# Finding a safe weak rate from the lowest eigenvalue

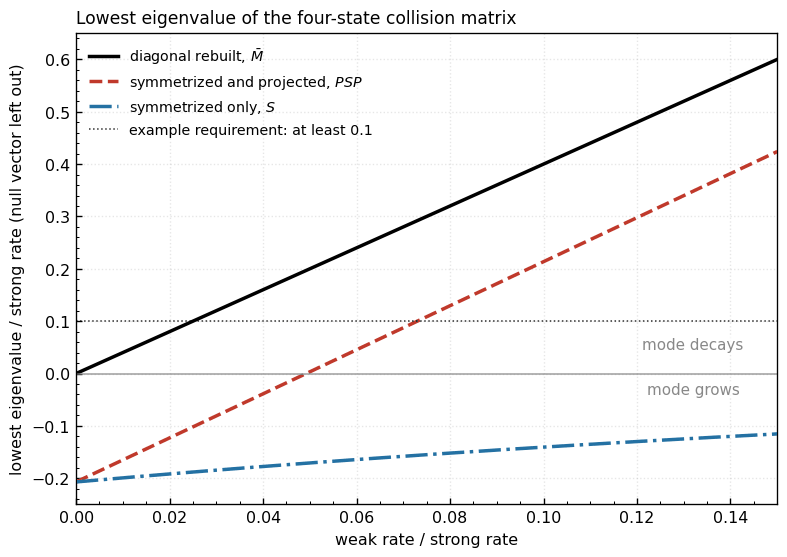

**Question:** My weak rate is 0.06 of the strong one, and every disturbance that conserves particle number must decay by a factor $e$ within ten strong-collision times. Is my rate high enough, and which repair's curve do I read?

**Reply:** Yes, with room to spare. Read the black curve.

Pick the curve before looking at your limit. Collisions should leave a uniform shift of all four states alone and let no other disturbance grow:

- **Blue, $S$** (matrix averaged with its transpose): below zero throughout, so a mode always grows.
- **Red, $PSP$** (uniform shift also projected out): a mode grows until the weak rate reaches about 0.05. Beyond that it looks healthy, but the faulty diagonal is still there.
- **Black, $\bar M$** (diagonal reset so that the uniform shift is stationary): never below zero.

Now turn your time limit into a height. A mode with eigenvalue $\lambda$ decays as $e^{-\lambda t}$, so you need $\lambda \ge 1/10$ of the strong rate. That is the dotted line; for another limit, move it.

At 0.06 the black line is well above it. Follow black down to the dotted line: the minimum weak rate is 0.025. You could lose more than half of yours before failing. Red would have failed you wrongly.

Why trust black's number? The model has two pairs of equally weighted states. Inside each pair, strong scattering runs one way only, with a weak return. That breaks detailed balance; averaging evens out the two directions but leaves the diagonal lopsided, which drags blue and red down.

Between pairs, every link has the weak rate $r$. Each state has two such links, so each pair empties into the other at $2r$ and their imbalance decays at $4r$: the black slope. Speeding up the strong scattering alone won't drain it faster.

For your own material, compute $\bar M$ from its own rates. Then converge the transport coefficients separately in smearing width and grid: a stable matrix can still give an inaccurate conductivity.